QUESTION

Why does the best metal for N₂ dissociation have a nitrogen coverage equal to the Brønsted–Evans–Polanyi slope?

I am comparing stepped metal surfaces in a gas of N₂, H₂ and NH₃. N₂ dissociation is rate limiting, and its barrier follows a line Ea = g ΔE + b with 0 < g < 1. The nitrogen coverage θ is in equilibrium with NH₃ and H₂ at fixed pressures, which gives θ/(1−θ) = C exp(−ΔE/(2kT)). The forward rate goes as exp(−Ea/kT)(1−θ)². When I vary ΔE, the maximum lands at θ = g, whatever I put in for b and C. Where do b, C and the factors of 2 go? And what does the result say about a stepped iron surface at 700 K that binds nitrogen too strongly?

ANSWER

Stronger binding lowers the barrier and also fills the sites that N₂ needs. Per unit of binding energy, the gain in ln(rate) is g/kT and the loss is θ/kT. The two balance at θ = g. The derivation below starts from the premises and ends with numbers for a model iron step.

1. Premises and conventions

An asterisk * is an empty surface site, and N* is a site holding one nitrogen atom. ΔE is the energy of

N₂(gas) + 2* → 2N*

per N₂ molecule, for N atoms far apart on the surface. It is negative when energy is released, so strong binding means a very negative ΔE. k is the Boltzmann constant, T the temperature, and all energies are per molecule or per atom.

The premises are:

(a) All sites of a surface are equivalent. Each is either empty or holds one N atom, and the other adsorbed species occupy a share of sites that is set to zero.

(b) The N atoms do not interact, and each site is occupied independently with probability θ.

(c) N₂ dissociation is rate limiting. The steps that connect N* with NH₃ and H₂ are fast and stay in equilibrium.

(d) The barrier is Ea = g ΔE + b, with the same g and b for every metal compared, and 0 < g < 1.

(e) The metals differ in ΔE alone. The rate prefactor and the thermal part of the free energy of N* are the same for all of them.

(f) Temperature and gas pressures are the same for all metals. ΔE is treated as a continuous variable, so "the best metal" means the best value of ΔE.

2. The coverage

By premise (c), this reaction is in equilibrium:

N* + (3/2) H₂ ⇌ NH₃ + *

Write p(X) for the pressure of gas X divided by the standard pressure, and treat the gases as ideal. The law of mass action then reads

p(NH₃)(1−θ) / [p(H₂)^(3/2) θ] = exp(−ΔG/kT),

where ΔG is the standard free energy of the reaction.

The dependence of ΔG on the metal follows from the definition of ΔE. Putting two N atoms on the surface, starting from N₂, costs ΔE. Putting one there, starting from half an N₂ molecule, costs ΔE/2. The reaction above takes one N atom off the surface, so ΔE/2 enters with a minus sign:

ΔG = G₀ − ΔE/2.

G₀ collects the gas-phase energies and all thermal terms. By premise (e) it is the same for every metal. Solving the mass-action law for the coverage gives

θ/(1−θ) = C exp(−ΔE/(2kT)),   with C = [p(NH₃)/p(H₂)^(3/2)] exp(G₀/kT).   (1)

C is thus fixed by the temperature and by the pressure combination p(NH₃)/p(H₂)^(3/2). It does not depend on the metal.

3. The forward rate

Dissociation needs two neighbouring empty sites. By premise (b), a given pair is empty with probability (1−θ)². The forward rate is therefore

r = A exp(−Ea/kT)(1−θ)² = A exp(−b/kT) exp(−g ΔE/kT)(1−θ)².   (2)

A contains the N₂ pressure, the prefactor and the number of site pairs. By premises (e) and (f) it is the same for every metal.

4. Eliminating ΔE

Squaring (1) gives

exp(−ΔE/kT) = [θ/((1−θ)C)]².

Raising this to the power g gives

exp(−g ΔE/kT) = C^(−2g) θ^(2g) (1−θ)^(−2g).

Inserting it into (2) leaves

r = B θ^(2g) (1−θ)^(2−2g),   with B = A exp(−b/kT) C^(−2g).   (3)

This shows where b and C go. Both sit in the factor B, which is common to all metals. They set the height of the maximum and leave its position on the θ axis unchanged.

By (1), θ falls continuously from 1 to 0 as ΔE runs from −∞ to +∞. Each coverage between 0 and 1 belongs to one value of ΔE. Maximising over ΔE is therefore the same task as maximising (3) over θ.

5. The maximum

Differentiating (3) gives

dr/dθ = r [2g/θ − (2−2g)/(1−θ)] = 2r (g−θ)/[θ(1−θ)].

The prefactor 2r/[θ(1−θ)] is positive for 0 < θ < 1. So r rises while θ < g and falls once θ > g. The maximum over the whole interval is at

θ_opt = g.   (4)

The same result follows without calculus. Divide (3) by its value at θ = g and take half the logarithm:

½ ln(r/r_max) = g ln(θ/g) + (1−g) ln((1−θ)/(1−g)).

For every positive z, ln z ≤ z − 1, with equality at z = 1 alone. Applied to both logarithms, this bounds the right-hand side by

g(θ/g − 1) + (1−g)[(1−θ)/(1−g) − 1] = (θ−g) + (g−θ) = 0.

Hence r ≤ r_max, and equality requires θ = g.

The condition 0 < g < 1 is needed. For g = 0, (3) becomes B(1−θ)², which grows as θ approaches 0. For g = 1 it becomes Bθ², which grows as θ approaches 1. In both cases the limiting coverage is reached at no finite ΔE, so no best metal exists.

6. The same result as a balance

Keeping ΔE as the variable shows the two competing effects. From (1),

dθ/dΔE = −θ(1−θ)/(2kT).

The site factor in (2) then changes as

d[2 ln(1−θ)]/dΔE = −[2/(1−θ)] dθ/dΔE = θ/kT.

The barrier factor contributes −g/kT. Together,

d ln r/dΔE = (θ−g)/kT.   (5)

Now make the binding stronger by a small energy δ, so that ΔE drops by δ. The lower barrier adds gδ/kT to ln r, and the loss of empty sites removes θδ/kT. At θ = g the two cancel.

Equation (5) also defines the two sides of the maximum:

- Strong-binding side, θ > g: the slope is positive, and a metal that binds nitrogen slightly less strongly is faster.
- Weak-binding side, θ < g: the slope is negative, and a metal that binds slightly more strongly is faster.

Differentiating (5) once more gives

d² ln r/dΔE² = −θ(1−θ)/(2(kT)²),

which is negative everywhere. The curve of ln r against ΔE is concave and has a single top. For a finite list of metals with coverages on both sides of g, the fastest is therefore one of the two whose coverages are the nearest neighbours of g from below and from above.

7. Where the factors of 2 go

Suppose that the rate-limiting step needed n empty sites, and that the coverage followed θ/(1−θ) = C exp(−ΔE/(m kT)). The steps of section 6 then give

d ln r/dΔE = (nθ/m − g)/kT,

and a stationary point at θ = g m/n, provided that this value is below 1. For N₂, m = 2 because ΔE is shared by two N atoms, and n = 2 because those two atoms need two sites. The ratio m/n is 1, and the coverage equals the slope itself.

8. The best binding energy, and the role of the gas

Setting θ = g in (1) and solving for ΔE gives

ΔE_opt = −2kT ln[g/((1−g)C)].   (6)

The best binding energy does depend on the gas. A larger C, which means more NH₃ relative to p(H₂)^(3/2), moves ΔE_opt upward, towards weaker binding. The coverage of the best metal stays at g.

Result (4) compares metals in one gas. It does not say that a given metal works best in the gas that brings its coverage to g. For one metal at fixed N₂ pressure, ΔE is constant and r varies as (1−θ)². From (1), dθ/d ln C = θ(1−θ), so

d ln r/d ln C = −2θ.

This is negative at every coverage. For a fixed metal, lowering C raises the forward rate, whether θ is above or below g.

9. The net rate has the same optimum

The reverse step, 2N* → N₂ + 2*, needs two neighbouring N atoms, so its rate is proportional to θ². Let K be the equilibrium constant of N₂ dissociation. By premise (e), K = κ exp(−ΔE/kT) with κ the same for all metals. Detailed balance fixes the ratio of the reverse to the forward rate:

ρ = θ²/[(1−θ)² K p(N₂)].

Inserting (1) gives

ρ = C² exp(−ΔE/kT)/[κ exp(−ΔE/kT) p(N₂)] = C²/[κ p(N₂)].

The binding energy cancels. The net rate r(1−ρ) is the forward rate times a factor common to all metals. For ρ < 1 the net reaction consumes N₂ and makes NH₃. For ρ > 1 it decomposes NH₃, at the rate r(ρ−1). In both cases the net reaction is fastest at θ = g.

10. Numbers for a model iron step at 700 K

Consider a stepped iron film in a process gas of N₂, H₂ and NH₃ at 700 K. The step is represented by a model with four assumed parameters, so the results belong to the model and are not measured properties of iron:

- assumed slope g = 0.9
- assumed intercept b = 1.5 eV
- assumed gas constant of equation (1), C = 0.001
- assumed dissociation energy of the iron step, ΔE = −1.4 eV

The best metal. By (4) its coverage is θ = 0.9. By (6) its dissociation energy is ΔE_opt = −1.10 eV, and its barrier is g ΔE_opt + b = 0.511 eV.

The iron step. Equation (1) gives θ/(1−θ) = 110, hence θ = 0.991, with a fraction 0.00904 of the sites empty. The coverage exceeds g, so the step lies on the strong-binding side. Its barrier is 0.240 eV, which is positive, as an activated step requires.

The comparison. Relative to the best metal, two factors change:

- The lower barrier multiplies the rate by exp[(Ea,opt − Ea)/kT] = 89.9.
- The scarcity of empty pairs multiplies it by [(1−θ)/(1−g)]² = 0.00818.

Their product is

r/r_max = 0.735.

Equation (3) gives the same value directly, as (θ/g)^(2g) [(1−θ)/(1−g)]^(2−2g).

The model iron step thus has the lower barrier of the two and is still the slower surface, because its loss of empty site pairs outweighs the gain from the barrier. By (5), a metal with slightly weaker nitrogen binding would be faster in the same gas. The rate rises along this direction until ΔE has increased by 0.302 eV, where the coverage has come down to θ = g = 0.9.

ΔE is varied in the plot of the relative rate r/r_max and the coverage θ, with T = 700 K, g = 0.9, b = 1.5 eV and C = 0.001 held fixed. The rate peaks at the ΔE where the falling coverage curve crosses the level g. The model iron step lies to the left of this peak, on the strong-binding side.

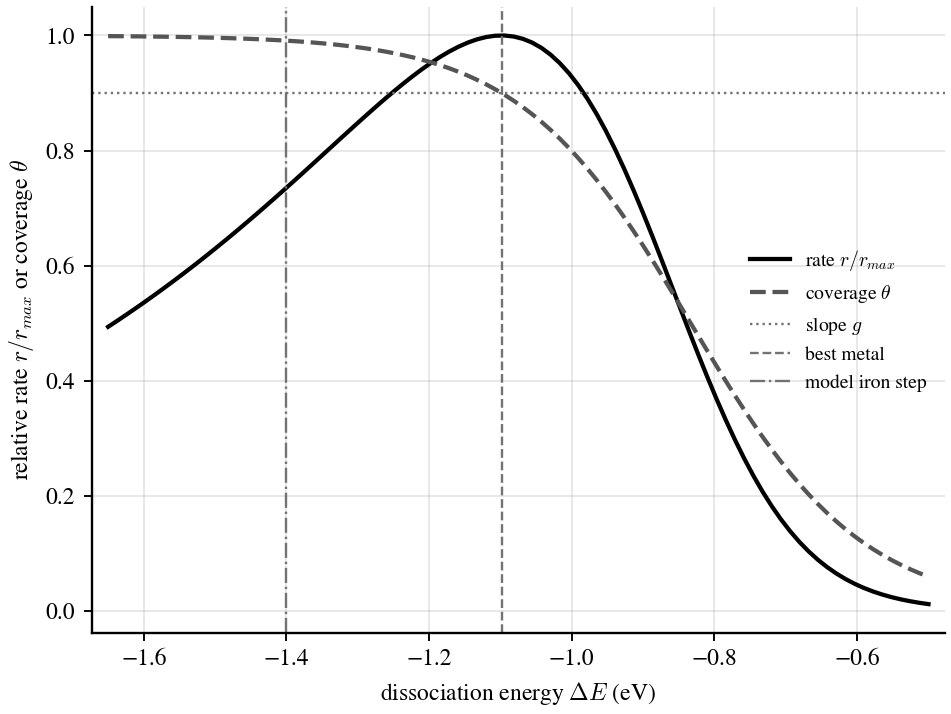

